Multiple laps and the even–odd effect in a Fabry–Perot interferometer at ν = 7/2

The quantum Hall Fabry–Perot interferometer sends a quasiparticle, the probe, around a region that holds other quasiparticles. To lowest order in the tunnelling amplitudes, the interference term of a probe of type a around an enclosed anyonic charge b is multiplied by

M_ab = S_ab S_11/(S_1a S_1b).   (1)

Here S is the modular S matrix, defined in section 2, and 1 labels the vacuum type. For a probe of Ising type σ, M is 0 when an odd number of σ quasiparticles is enclosed and ±1 when the number is even. For a probe of charge e/4, fringes with a flux period of 4h/e are therefore present at even numbers and absent at odd numbers. This is the even–odd effect.

The words "lowest order" contain an assumption: a probe makes at most one lap around the enclosed region. When that assumption is dropped, an odd number gives fringes too. They have the period 2h/e and are of fourth order in the tunnelling amplitudes.

1. The device and its premises

A two-dimensional electron gas of sheet density n_s in a perpendicular field B has the filling factor ν = n_s h/(eB), where h is Planck's constant and e the elementary charge. At ν = 7/2, three spin-resolved Landau levels are full and a fourth is half full. Current runs along the edges of the channel, in opposite directions on its two sides. Two gate-defined constrictions bring the edges close enough for tunnelling. Constriction 1 is nearer the source and constriction 2 nearer the drain. Together with the two edge segments between them, they form a loop of area A and length L.

The model rests on five premises. A sixth, on temperature, follows in section 6.

P1. The half-filled level is in the Moore–Read (Pfaffian) state. The probes are its quasiparticles of charge e/4 and Ising type σ, and they carry the edge current of that level. The three full levels pass both constrictions without reflection.

P2. The loop encloses N such quasiparticles, with the same sign of charge as the probe. Their number N and their total type b stay fixed during a measurement, and they exchange nothing with the edge.

P3. Probes pass one at a time and do not interact with each other. Each arrives uncorrelated with the enclosed quasiparticles and with earlier probes.

P4. Constriction j lets a probe pass with the real amplitude t_j. It transfers the probe to the opposite edge with the amplitude +r_j if the probe comes from the source side and −r_j if it comes from the drain side. With r_j² + t_j² = 1, these signs make the scattering unitary. The amplitudes obey 0 < r_j < 1 and depend neither on the energy nor on the anyonic state.

P5. Each lap multiplies the state by a phase factor exp(iθ) and by a braiding operator W, with no loss of coherence between laps.

The phase θ contains the Aharonov–Bohm phase of a charge e/4 around the flux Φ = BA:

θ = θ₀ ± 2πΦ/Φ*,   Φ* = h/(e/4) = 4h/e.   (2)

The constant θ₀ collects the remaining phases of propagation and tunnelling. The sign in (2) plays no part below. The quantity to be calculated is P, the probability that a probe is sent back toward the source.

2. What a lap does to the anyonic state

Two anyons a and b taken together have a total type c, called their fusion channel. In the theories used here each allowed channel occurs once. Each type has a quantum dimension d and a topological spin s, with d = 1 and s = 0 for the vacuum. Two rules of anyon theory connect these numbers to the interferometer.

First, a lap of a around b leaves the channel unchanged and multiplies its amplitude by

λ_c = exp[2πi(s_c − s_a − s_b)].   (3)

The λ_c are the eigenvalues of W, and (3) fixes the sense of a positive lap. Second, when a and b are uncorrelated, as P3 demands, channel c occurs with the probability

p_c = d_c/(d_a d_b).   (4)

The average effect of n laps is then

M(n) = ⟨Wⁿ⟩ = Σ_c p_c λ_cⁿ.   (5)

We define the S matrix by S_ab = (1/D) Σ_c d_c λ_c, where the sum runs over the channels of a and b, and D² is the sum of d² over all types. If one of the two types is the vacuum, there is a single channel with λ = 1, so S_1a = d_a/D and S_11 = 1/D. Inserting these in (1) gives M_ab = Σ_c d_c λ_c/(d_a d_b) = M(1). Equation (1) is thus the first of the averages (5).

The Ising theory has three types, 1, σ and ψ. Their dimensions are 1, √2 and 1, and their spins are 0, 1/16 and 1/2. The fusion rules are

σ × σ = 1 + ψ,   σ × ψ = σ,   ψ × ψ = 1.

By these rules an even number of σ has the total type 1 or ψ, and an odd number has the total type σ. For a σ probe, (3) and (4) give three cases:

b = 1: one channel, with λ = +1, so M(1) = +1.

b = ψ: one channel, with λ = −1, so M(1) = −1.

b = σ: two channels of probability 1/2 each, with λ_1 = exp(−iπ/4) and λ_ψ = −exp(−iπ/4), so M(1) = 0.

With two channels, a zero needs equal probabilities and opposite eigenvalues. The Fibonacci type τ shows that two channels alone are not enough. It has τ × τ = 1 + τ, spin 2/5 and dimension φ = (1 + √5)/2, so that for τ around τ

M(1) = exp(−8πi/5)/φ² + exp(−4πi/5)/φ = −1/φ².

A Moore–Read quasiparticle has a charge part in addition to its Ising part. For a cluster of k quasiparticles this part has dimension 1 and spin k²/16. By (3), a probe circling N quasiparticles gains the extra factor exp{2πi[(N + 1)² − N² − 1]/16} = exp(iNπ/4). The complete eigenvalues are

even N:   λ = η exp(iNπ/4),   (6)

odd N:   λ = ± exp[i(N − 1)π/4], each with probability 1/2,   (7)

where η = +1 for b = 1 and η = −1 for b = ψ. From here on, W and M(n) include the charge factor. It has modulus one, so it shifts the fringes without changing their size.

3. Where the single-lap assumption enters

A probe can return toward the source by tunnelling at constriction 1, with amplitude r₁. It can also pass constriction 1, tunnel at constriction 2 and pass constriction 1 again on the way back. This second path differs from the first by one lap and has the amplitude t₁² r₂ exp(iθ) W. Keeping these two paths and setting t₁² to 1 gives the backscattering operator to first order in the r_j:

Y ≈ r₁ + r₂ exp(iθ) W.   (8)

Because W is unitary, the backscattering probability is

P = ⟨Y†Y⟩ ≈ r₁² + r₂² + 2r₁r₂ Re[exp(iθ) M(1)].   (9)

For even N the interference term is 2ηr₁r₂ cos(θ + Nπ/4), which by (2) has the flux period 4h/e. For odd N it vanishes.

The assumption entered in (8). A probe that comes back to constriction 1 from inside the loop need not leave. With amplitude −r₁ it tunnels across and starts another lap, and (8) omits every such path. These paths contain W², W³ and higher powers, so they bring in averages that (1) does not supply. At odd N, M(2) is not the square of M(1). The probe keeps its fusion channel from lap to lap, so each eigenvalue is squared before the average is taken, and squaring removes the minus sign that produced the zero.

4. The sum over all laps

Neither the laps nor the constrictions change the channel, so each channel can be treated separately. In channel c a lap gives the phase factor exp(iχ), with χ = θ + arg λ_c. Write

ρ = r₁r₂.

Each additional lap needs one tunnelling event at each constriction and multiplies the amplitude by −ρ exp(iχ). Since ρ < 1, the paths form a convergent geometric series:

Y_c = r₁ + t₁² r₂ exp(iχ) Σ_(k≥0) [−ρ exp(iχ)]ᵏ
    = [r₁ + r₂ exp(iχ)]/[1 + ρ exp(iχ)].   (10)

The second line uses r₁² + t₁² = 1. The squared modulus of the denominator is 1 + ρ² + 2ρ cos χ. It exceeds that of the numerator by (1 − r₁²)(1 − r₂²), so

P_c = |Y_c|² = 1 − t₁²t₂²/(1 + ρ² + 2ρ cos χ).   (11)

To split this into harmonics, take the real part of [1 − ρ exp(iχ)]/[1 + ρ exp(iχ)], once directly and once after expanding it as a geometric series:

(1 − ρ²)/(1 + ρ² + 2ρ cos χ) = 1 + 2 Σ_(n≥1) (−ρ)ⁿ cos nχ.

Insert this in (11) and average over the channels with the weights p_c. By (5), the average of cos nχ is Re[exp(inθ) M(n)], and therefore

P = 1 − K − K Σ_(n≥1) 2(−ρ)ⁿ Re[exp(inθ) M(n)],   (12)

K = t₁²t₂²/(1 − ρ²).   (13)

K is the transmitted fraction 1 − P averaged over θ. The nth harmonic has the flux period Φ*/n, carries n powers of ρ and is multiplied by M(n).

Expanding (12) through fourth order in the r_j gives (9) plus the first correction,

δP = −2ρ² − 2ρ(r₁² + r₂²) Re[exp(iθ) M(1)] − 2ρ² Re[exp(2iθ) M(2)].   (14)

The first term shifts the background. The second rescales the existing fringe and still contains M(1), so it vanishes for odd N. The third is a new harmonic. It is the interference of the direct path, of amplitude r₁, with the two-lap path, whose leading amplitude is −r₁r₂² exp(2iθ) W².

5. What remains at odd N

For odd N the two eigenvalues (7) are opposite. Their odd powers cancel and their even powers are equal:

M(n) = 0 for odd n,   M(2) = ζ,   ζ = (−1)^((N − 1)/2).   (15)

The leading oscillation in (12) is then the second harmonic:

P_odd = 1 − K − 2ρ²Kζ cos 2θ + (harmonics n = 4, 6, …).   (16)

The whole series has a closed form. The two channels have opposite values of cos χ, and in both of them cos 2χ = ζ cos 2θ. Averaging (11) over the two gives

P_odd = 1 − t₁²t₂²(1 + ρ²)/(1 + ρ⁴ − 2ρ² ζ cos 2θ).   (17)

This function repeats when θ advances by π, that is, when the flux changes by 2h/e. The harmonic of period 4h/e is absent to all orders in the tunnelling amplitudes. Multiple laps therefore preserve the even–odd effect as a statement about the first harmonic, but they remove the flat trace that (9) predicts for odd N.

Three further consequences follow from the eigenvalues.

For even N, equation (6) gives M(2) = (−1)^(N/2), whatever the value of η. The second harmonic thus has the same amplitude for every N. A change of parity switches the first harmonic on or off and leaves the size of the second unchanged.

A record at even N that is averaged with equal weights over b = 1 and b = ψ is also an average of (11) over two opposite eigenvalues. It has the form (17), with (−1)^(N/2) in place of ζ. A period of 2h/e therefore does not by itself establish that N is odd.

If P1 is changed to the particle–hole conjugate state of the half-filled level, the anti-Pfaffian, each λ is replaced by its complex conjugate. The averages (15) are real, so (16) and (17) hold for that state as well.

6. A spread of probe energies

Temperature enters the model through one more premise.

P6. A probe travels along the edge at a single speed v. At an energy E from the Fermi level it gains the extra phase EL/(ħv) per lap, where ħ = h/(2π). At temperature T the probe energies are distributed with the normalized weight 1/[4k_BT cosh²(E/(2k_BT))], the negative derivative of the Fermi function, where k_B is Boltzmann's constant.

Introduce the dimensionless quantities

u = E/(2k_BT),   x = πk_BTL/(ħv).   (18)

The weight becomes du/(2 cosh²u), and the extra phase per lap becomes 2xu/π. The weight is even in u, so averaging multiplies the nth harmonic by the mean of cos(2nxu/π). The integral of cos(qu)/cosh²u over all real u is πq/sinh(πq/2). With q = 2nx/π, the factor for the nth harmonic is

F_n = nx/sinh(nx).   (19)

The amplitude of the first harmonic at even N, and that of the second harmonic at any N, are now

C₁ = 2ρKF₁,   C₂ = 2ρ²KF₂.   (20)

Define the residual ε as the leading fringe amplitude at odd N divided by the leading fringe amplitude at even N, with the same r_j, T and L/v. The single-lap result (9) gives ε = 0. From (20) and sinh 2x = 2 sinh x cosh x, the sum over all laps gives

ε = C₂/C₁ = r₁r₂/cosh x.   (21)

The factor r₁r₂ is the amplitude cost of one more lap. The factor 1/cosh x is the additional averaging that comes from the doubled path length.

The harmonics omitted from (16) can be bounded. The function y/sinh y decreases for y > 0, so F_n is smaller than F₂ for n = 4, 6, and so on. Together these harmonics contribute at most 2(ρ⁴ + ρ⁶ + …)KF₂ to P. Relative to C₂, this bound is

β = ρ²/(1 − ρ²).   (22)

7. The size of the correction at ν = 7/2

All device parameters in this section are assumed values, and the results belong to this model device. Take a sheet density of 3 × 10¹¹ cm⁻², a square loop of side 1 µm, an edge speed of 2 × 10⁴ m/s and a temperature of 10 mK. Take each constriction to backscatter with the probability r₁² = r₂² = 0.1.

The filling factor 7/2 then requires B = 3.54 T. Let a side gate sweep the area at fixed B, and treat N, θ₀, the r_j and L/v as constant during the sweep. By (2), one period of the even-N fringe corresponds to an area change of

ΔA = 4h/(eB) = 4ν/n_s.

This is 4670 nm², or 0.467 % of the loop area. The odd-N fringe repeats after half of that, 2330 nm².

By P1, each full level contributes e²/h to the conductance through the device, and the half-filled level contributes e²/(2h) times its transmitted fraction:

G = (e²/h)[3 + (1 − P)/2].   (23)

A fringe of amplitude C in P is therefore a fringe of amplitude Ce²/(2h) in G.

With a loop length of 4 µm, equation (18) gives x = 0.823, and (19) gives F₁ = 0.896 and F₂ = 0.660. The constrictions give ρ = 0.100 and K = 0.818. The mean conductance is 132 µS for either parity. The fringes on top of it are:

Even N, period 4h/e: C₁ = 0.147, or 2.84 µS.

Odd N, period 2h/e: C₂ = 0.0108, or 0.209 µS.

The residual is ε = 7.36 %. By (22), all higher harmonics at odd N add at most 1.01 % of C₂, or 2.1 nS. At even N the first harmonic of the two-path formula (9), averaged over energy, would be 2ρF₁ = 0.179. The sum over all laps reduces it by the factor K.

Averaging the sum over all laps (12) and the single-lap result (9) over energy gives the traces of P against θ in the figure, drawn for r₁² = r₂² = 0.1 and T = 10 mK, with λ = 1 at even N and ζ = +1 at odd N. At even N both show a large fringe of flux period 4h/e. At odd N the single-lap trace is flat at 0.20, whereas the sum over all laps oscillates about 1 − K = 0.182 with the period 2h/e and the small amplitude C₂ = 0.0108.

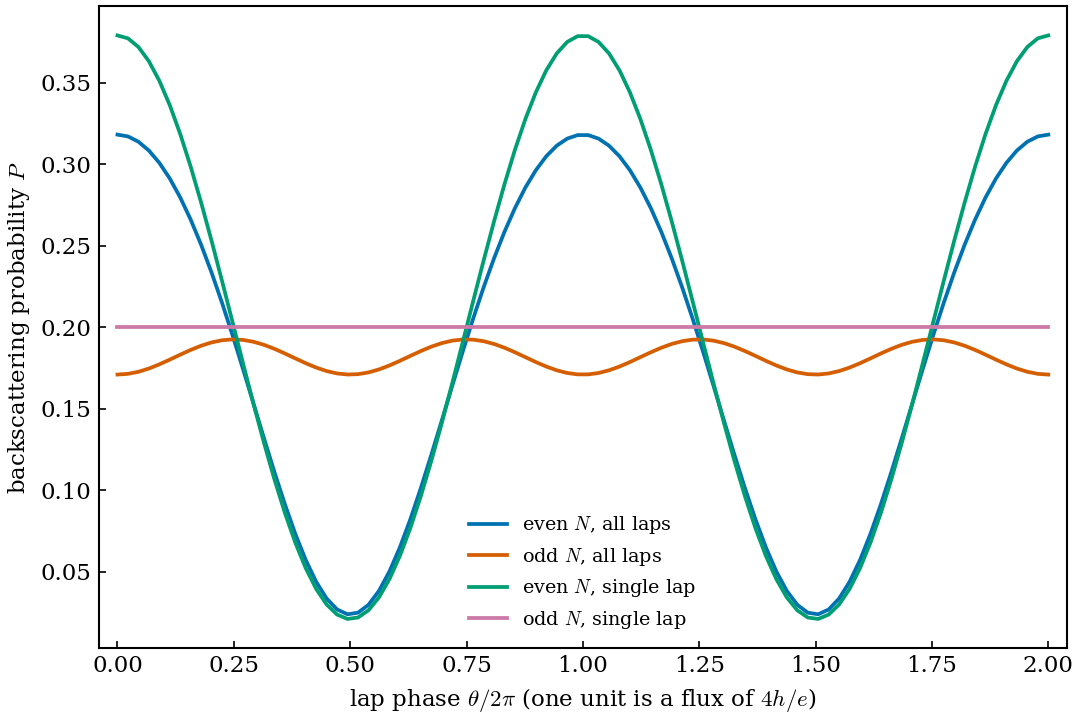

The table repeats the calculation for other assumed settings of two equal constrictions, r₁² = r₂² = r², at the same temperature. For equal constrictions, ρ = r² and K = (1 − r²)/(1 + r²).

r²      C₁      C₂      ε (%)      β (%)
0.01      0.0176      1.29 × 10⁻⁴      0.736      0.0100
0.03      0.0506      0.00112      2.21      0.0901
0.1      0.147      0.0108      7.36      1.01
0.3      0.289      0.0639      22.1      9.89

The residual grows in proportion to r², as (21) requires. To keep it below a chosen limit ε_max, the constrictions must satisfy r₁r₂ ≤ ε_max cosh x. For a limit of 1 % and equal constrictions, this means r² ≤ 0.0136. At that setting the even-N fringe is 0.458 µS, so the smaller residual is paid for with a smaller signal.

Raising the temperature also lowers the residual, because cosh x increases with T. At an assumed 30 mK, with r² = 0.1 again, x = 2.47 and ε = 1.68 %. The even-N fringe falls at the same time to 1.34 µS.

8. Predicting the residual from the even-N trace

The amplitudes r₁ and r₂ can be eliminated from (21). Let V = C₁/K be the first-harmonic amplitude of the transmitted fraction 1 − P at even N, divided by the mean of that fraction. Both quantities follow from a conductance trace through (23). Equation (20) gives V = 2ρx/sinh x. Solving for ρ and inserting it in (21) yields

ε = (V/2)(tanh x)/x ≤ V/2.   (24)

The inequality follows from tanh x ≤ x, and it requires no knowledge of the edge speed or the temperature. For the model device of section 7, V = 0.179, so the bound is 8.96 %, against the residual of 7.36 %.

Equations (21) and (24) hold under premises P1 to P6 for any r₁ and r₂ between 0 and 1, provided the r_j, T and L/v are constant and the same in the even-N and odd-N traces. Under these conditions, multiple laps produce at odd N a fringe of period 2h/e whose amplitude is at most V/2 times that of the even-N fringe. A larger second harmonic, or any first harmonic of period 4h/e at odd N, implies that at least one of these conditions is violated.